\section*{Stress ripple at a blocked via under alternating current: solution key}

\subsection*{Question}

A long aluminium line starts at a via that no atom can cross. It is held at 200~$^\circ$C.

(a) Set up the stress equation and the condition at the via.

(b) For a driving gradient $G\cos\omega t$, find the periodic stress at the via with a complex amplitude.

(c) Find the same stress from the history of the drive, starting with an unstressed line.

(d) The current has constant magnitude and is reversed every hour. Evaluate the ripple.

(e) Show in what sense a fast waveform acts through its mean current during void nucleation.

(f) State what each route assumes.

\subsection*{(a) Stress equation and blocked end [6 marks]}

Let $x\ge 0$ run from the via into the line, and let the hydrostatic stress $\sigma(x,t)$ be positive in tension. The current density $j$ is counted positive when electrons flow away from the via, along $+x$. The electron wind then pushes each atom along $+x$ with the force $ze\rho j$, where $z>0$ is the magnitude of the effective charge number, $e>0$ the elementary charge and $\rho$ the resistivity.

Tension lowers the chemical potential of an atom by $\Omega\sigma$, with $\Omega$ the atomic volume, so a stress gradient adds the force $\Omega\,\partial\sigma/\partial x$. With $1/\Omega$ atoms per volume, diffusivity $D$ and mobility $D/(k_BT)$, the atomic flux is
\begin{equation}
J=\frac{D}{k_BT}\left(\frac{\partial\sigma}{\partial x}+g\right),\qquad g(t)=\frac{ze\rho\,j(t)}{\Omega}.
\label{flux}
\end{equation}
The quantity $g$ is the driving gradient, in stress per length.

Removing a small fraction $f$ of the atoms raises the stress by $Bf$, which defines the modulus $B$. Atom conservation gives $\partial f/\partial t=\Omega\,\partial J/\partial x$. Since $g$ does not depend on $x$,
\begin{equation}
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}.
\label{diff}
\end{equation}
At the via $J=0$, so
\begin{equation}
-\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=g(t).
\label{wall}
\end{equation}
The line is treated as a half-line $0\le x<\infty$.

\subsection*{(b) First derivation: complex amplitude [8 marks]}

Take $g=G\cos\omega t=\mathrm{Re}\,(Ge^{i\omega t})$ with $G>0$, and seek the periodic stress in the form
\begin{equation}
\sigma(x,t)=\mathrm{Re}\left[S\,e^{-qx}e^{i\omega t}\right].
\end{equation}
Equation (\ref{diff}) requires $i\omega=\kappa q^2$. Of the two roots, the one with positive real part keeps the stress bounded as $x\to\infty$:
\begin{equation}
q=\sqrt{\frac{\omega}{\kappa}}\;e^{i\pi/4}=\frac{1+i}{\ell},\qquad \ell=\sqrt{\frac{2\kappa}{\omega}}.
\label{q}
\end{equation}
Equation (\ref{wall}) gives $qS=G$. Hence
\begin{equation}
S=\frac{G}{q}=G\sqrt{\frac{\kappa}{\omega}}\;e^{-i\pi/4},
\end{equation}
and the real stress in the line is
\begin{equation}
\sigma(x,t)=G\sqrt{\frac{\kappa}{\omega}}\;e^{-x/\ell}\cos\left(\omega t-\frac{x}{\ell}-\frac{\pi}{4}\right).
\end{equation}
At the via this becomes
\begin{equation}
\sigma(0,t)=G\sqrt{\frac{\kappa}{\omega}}\,\cos\left(\omega t-\frac{\pi}{4}\right).
\label{result}
\end{equation}
The amplitude is $G\sqrt{\kappa/\omega}$. With the time factor $e^{i\omega t}$ a negative phase is a lag, so the stress lags the drive by $\pi/4$, which is 45$^\circ$ or one eighth of a period.

\subsection*{(c) Second derivation: history of the drive [10 marks]}

Let the line be unstressed at $t=0$. Integrating (\ref{diff}) over the half-line and using (\ref{wall}) gives
\begin{equation}
\frac{d}{dt}\int_0^\infty\sigma\,dx=\kappa g(t).
\end{equation}
During $dt'$ the wall therefore adds the amount $\kappa g(t')\,dt'$ to the integrated stress. A unit amount placed at the wall spreads, after a time $s$, into
\begin{equation}
K(x,s)=\frac{e^{-x^2/(4\kappa s)}}{\sqrt{\pi\kappa s}},\qquad \int_0^\infty K\,dx=1.
\end{equation}
This $K$ satisfies (\ref{diff}) with $s$ as the time, and its slope at $x=0$ is zero for $s>0$. Superposition gives
\begin{equation}
\sigma(x,t)=\kappa\int_0^t g(t-s)\,K(x,s)\,ds.
\label{history}
\end{equation}

The wall condition is verified by differentiating at $x>0$ and substituting $u=x/(2\sqrt{\kappa s})$:
\begin{equation}
-\frac{\partial\sigma}{\partial x}=\frac{2}{\sqrt\pi}\int_{x/(2\sqrt{\kappa t})}^{\infty}e^{-u^2}\,g\!\left(t-\frac{x^2}{4\kappa u^2}\right)du .
\end{equation}
For bounded $g$, continuous at $t$, the right side tends to $g(t)$ as $x\to0$, because $\int_0^\infty e^{-u^2}du=\sqrt\pi/2$.

At the via (\ref{history}) reduces to
\begin{equation}
\sigma(0,t)=\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{g(t-s)}{\sqrt s}\,ds.
\label{memory}
\end{equation}
Insert $g=G\cos\omega t$ and write the integral from $0$ to $t$ as the integral from $0$ to $\infty$ minus the tail
\begin{equation}
R(t)=\int_t^\infty\frac{\cos\omega(s-t)}{\sqrt s}\,ds
=\frac{1}{2\omega}\int_t^\infty\frac{\sin\omega(s-t)}{s^{3/2}}\,ds .
\end{equation}
The second form follows by parts, since the boundary terms vanish. It shows that $|R|\le 1/(\omega\sqrt t)$, so the tail dies out.

For the full integral, $s=v^2/\omega$ and the Fresnel integrals give
\begin{equation}
\int_0^\infty\frac{\cos\omega s}{\sqrt s}\,ds=\int_0^\infty\frac{\sin\omega s}{\sqrt s}\,ds=\sqrt{\frac{\pi}{2\omega}} .
\end{equation}
With $\cos\omega(t-s)=\cos\omega t\cos\omega s+\sin\omega t\sin\omega s$, the stress that remains is
\begin{equation}
\sigma(0,t)\to G\sqrt{\frac{\kappa}{2\omega}}\,(\cos\omega t+\sin\omega t)
=G\sqrt{\frac{\kappa}{\omega}}\cos\left(\omega t-\frac{\pi}{4}\right).
\end{equation}
This is (\ref{result}). The deviation from it at time $t$, divided by the amplitude, is at most $1/\sqrt{\pi\omega t}$.

\subsection*{(d) The line reversed every hour [6 marks]}

\textbf{Modulus.} Let rigid surroundings hold the total strain at zero. Removing the fraction $f$ produces a stress-free strain $-f/3$ along each cubic axis, which an elastic strain $+f/3$ must cancel. The stress is then $(C_{11}+2C_{12})f/3$, so
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
The compiled room-temperature values $C_{11}=106.75$~GPa and $C_{12}=60.41$~GPa (Blaschke) give $B=75.9$~GPa. The model uses this value at the test temperature $T=(200+273.15)~\mathrm{K}=473.15$~K.

\textbf{Other data.} The current density has the magnitude 10~mA/$\mu$m$^2$. The assumed model parameters are $D=100$~nm$^2$/s, $\Omega=0.017$~nm$^3$, $z=1$ and $\rho=50$~n$\Omega$\,m. They give
\begin{equation}
\kappa=0.0197\ \mu\mathrm{m}^2/\mathrm{s},\qquad G=4.71\ \mathrm{MPa}/\mu\mathrm{m}.
\end{equation}
The stresses calculated below are results of this model.

\textbf{Sinusoid of the same period.} Reversal after each $\tau=3600$~s makes the period $2\tau$, so $\omega=\pi/\tau$. A sinusoidal drive of amplitude $G$ would give a stress amplitude of 22.4~MPa, a lag of 900~s and a decay length $\ell=6.73$~$\mu$m.

\textbf{Square wave.} The reversed current is a square wave. With $g=+G$ for $0<t<\tau$,
\begin{equation}
g(t)=\frac{4G}{\pi}\sum_{n=1,3,5,\ldots}\frac{\sin n\omega t}{n}.
\end{equation}
Applying (\ref{result}) to each harmonic gives the periodic stress
\begin{equation}
\sigma(0,t)=\frac{4G}{\pi}\sqrt{\frac{\kappa}{\omega}}\sum_{n=1,3,5,\ldots}\frac{\sin(n\omega t-\pi/4)}{n^{3/2}} .
\label{square}
\end{equation}

To locate the peak, use (\ref{memory}). At a time $u$ after a reversal to $+G$, with $0<u<\tau$, the earlier jumps of $g$ are $+2G,-2G,+2G,\ldots$ at the ages $u,u+\tau,u+2\tau,\ldots$. A unit step of $g$ produces the stress rate $\sqrt{\kappa/(\pi s)}$ at age $s$. Therefore
\begin{equation}
\frac{d\sigma(0)}{du}=2G\sqrt{\frac{\kappa}{\pi}}\sum_{k=0}^\infty\frac{(-1)^k}{\sqrt{u+k\tau}}>0,
\end{equation}
because the terms alternate and decrease in magnitude, the first being positive. The stress rises throughout this half-period and peaks at its end. At $t=\tau$ each sine in (\ref{square}) equals $1/\sqrt2$, and the peak is
\begin{equation}
\sigma_{p}=\frac{2\sqrt2}{\pi}\left(1-2^{-3/2}\right)\zeta\!\left(\tfrac32\right)G\sqrt{\frac{\kappa}{\omega}}
=1.52\;G\sqrt{\frac{\kappa}{\omega}} .
\end{equation}
Here $\zeta$ is the Riemann zeta function. The periodic ripple runs between $-\sigma_p$ and $+\sigma_p$, with $\sigma_p=34.1$~MPa.

\textbf{First hour.} For an unstressed start, (\ref{memory}) gives $2G\sqrt{\kappa\tau/\pi}=44.8$~MPa at the first reversal. This exceeds the later periodic peak.

\subsection*{(e) Mean current and nucleation [6 marks]}

Let a bounded waveform of period $P$ start at $t=0$ on an unstressed line. Split it as $g=\bar g+\tilde g$, where $\bar g$ is the mean over a period and $|\tilde g|\le g_m$. By (\ref{memory}) the mean part produces
\begin{equation}
\bar\sigma(t)=2\bar g\sqrt{\frac{\kappa t}{\pi}} .
\label{mean}
\end{equation}

The ripple $\tilde\sigma$ is bounded by splitting its history integral at an age $\delta$. Ages below $\delta$ contribute at most $2g_m\sqrt\delta$ to the integral. For greater ages, note that $\tilde g$ has zero mean, so its integral over any interval is at most $g_mP/2$ in magnitude. As $1/\sqrt s$ is positive and decreasing, the second mean value theorem limits this contribution to $g_mP/(2\sqrt\delta)$. The sum of both bounds is smallest at $\delta=P/4$, which gives
\begin{equation}
|\tilde\sigma(0,t)|\le r,\qquad r=2g_m\sqrt{\frac{\kappa P}{\pi}},
\label{bound}
\end{equation}
at every $t>0$, the starting transient included. If $t<P/4$, the first bound alone suffices.

Suppose that a void nucleates when the stress at the via first reaches a fixed $\sigma_c$, and let $\bar g>0$. The mean part alone reaches $\sigma_c$ at
\begin{equation}
t_0=\frac{\pi\sigma_c^2}{4\kappa\bar g^{\,2}} .
\end{equation}
Since the stress lies between $\bar\sigma-r$ and $\bar\sigma+r$, the nucleation time $t_n$ for $r<\sigma_c$ satisfies
\begin{equation}
\left(1-\frac{r}{\sigma_c}\right)^2\le\frac{t_n}{t_0}\le\left(1+\frac{r}{\sigma_c}\right)^2 .
\label{window}
\end{equation}
At fixed $\bar g$ and $g_m$, $r\propto\sqrt P$. Hence $t_n\to t_0$ as $P\to0$, and $t_0$ depends on the waveform through $\bar g$, that is, through the mean current.

\textbf{Equal currents both ways.} Here $\bar g=0$ and the stress never leaves the band (\ref{bound}). There is no growing part, and no void nucleates if $r<\sigma_c$.

\textbf{Unequal currents.} Let the reverse current be half the forward one, each lasting $\tau$. Then $\bar g=G/4$ and $g_m=3G/4$. For an assumed threshold $\sigma_c=200$~MPa, $t_0=319$~hours. The limits in (\ref{window}) are as follows.

\begin{center}
\begin{tabular}{lccc}
Time between reversals & $r$ (MPa) & lower $t_n/t_0$ & upper $t_n/t_0$\\
\hline
3600 s & 47.5 & 0.581 & 1.53\\
36 s & 4.75 & 0.953 & 1.05
\end{tabular}
\end{center}

Shortening the period by a factor of one hundred reduces $r$ by a factor of ten and narrows the window around $t_0$.

How quickly must the current be reversed for its mean to fix the nucleation time? The plot shows the two limits in (\ref{window}) against the time $\tau$ between reversals, for the same unequal currents with a forward current density of 10~mA/$\mu$m$^2$, at 200~$^\circ$C and with $\sigma_c=200$~MPa. The limits close in on $t_n=t_0$ as $\tau$ is shortened, while for slow reversal they leave a wide window that reaches farther above $t_0$ than below it.

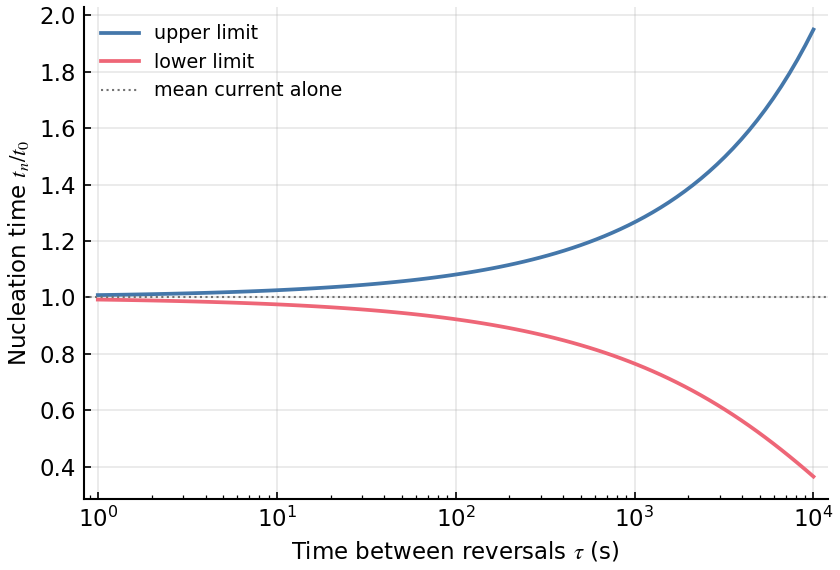

\subsection*{(f) What each route assumes [4 marks]}

\textbf{Both routes.} The transport is one-dimensional. The driving gradient is uniform along the line, and $\kappa$ is independent of position, time and stress. The temperature is constant, the via passes no atoms, and no void is present.

\textbf{Complex amplitude.} This route assumes that the stress already has the period of the drive and stays bounded far from the via. It needs no initial state and yields no transient. Its half-line premise can be tested by blocking a second end at $x=L$. The complex stress amplitude is then
\begin{equation}
\frac{G}{q}\,\frac{\sinh q(L/2-x)}{\cosh(qL/2)},
\end{equation}
which satisfies (\ref{diff}) and the blocking condition at both ends. At $x=0$ it equals $(G/q)\tanh(qL/2)$. Since $\mathrm{Re}\,q=1/\ell$, the factor $\tanh(qL/2)$ tends to $1$ for $L/\ell\to\infty$. For the ripple, a long line therefore means $L\gg\ell$.

\textbf{History of the drive.} This route assumes an unstressed line at $t=0$ and uses superposition. It does not presuppose a periodic response but obtains it as the limit of late times. It also supplies (\ref{mean}), whose half-line premise restricts the time. With both ends blocked, the stationary stress under a constant $\bar g$ is $\bar gL/2$ at the via, whereas (\ref{mean}) passes this value at $t=\pi L^2/(16\kappa)$. The nucleation estimate therefore requires $t_0\ll L^2/\kappa$.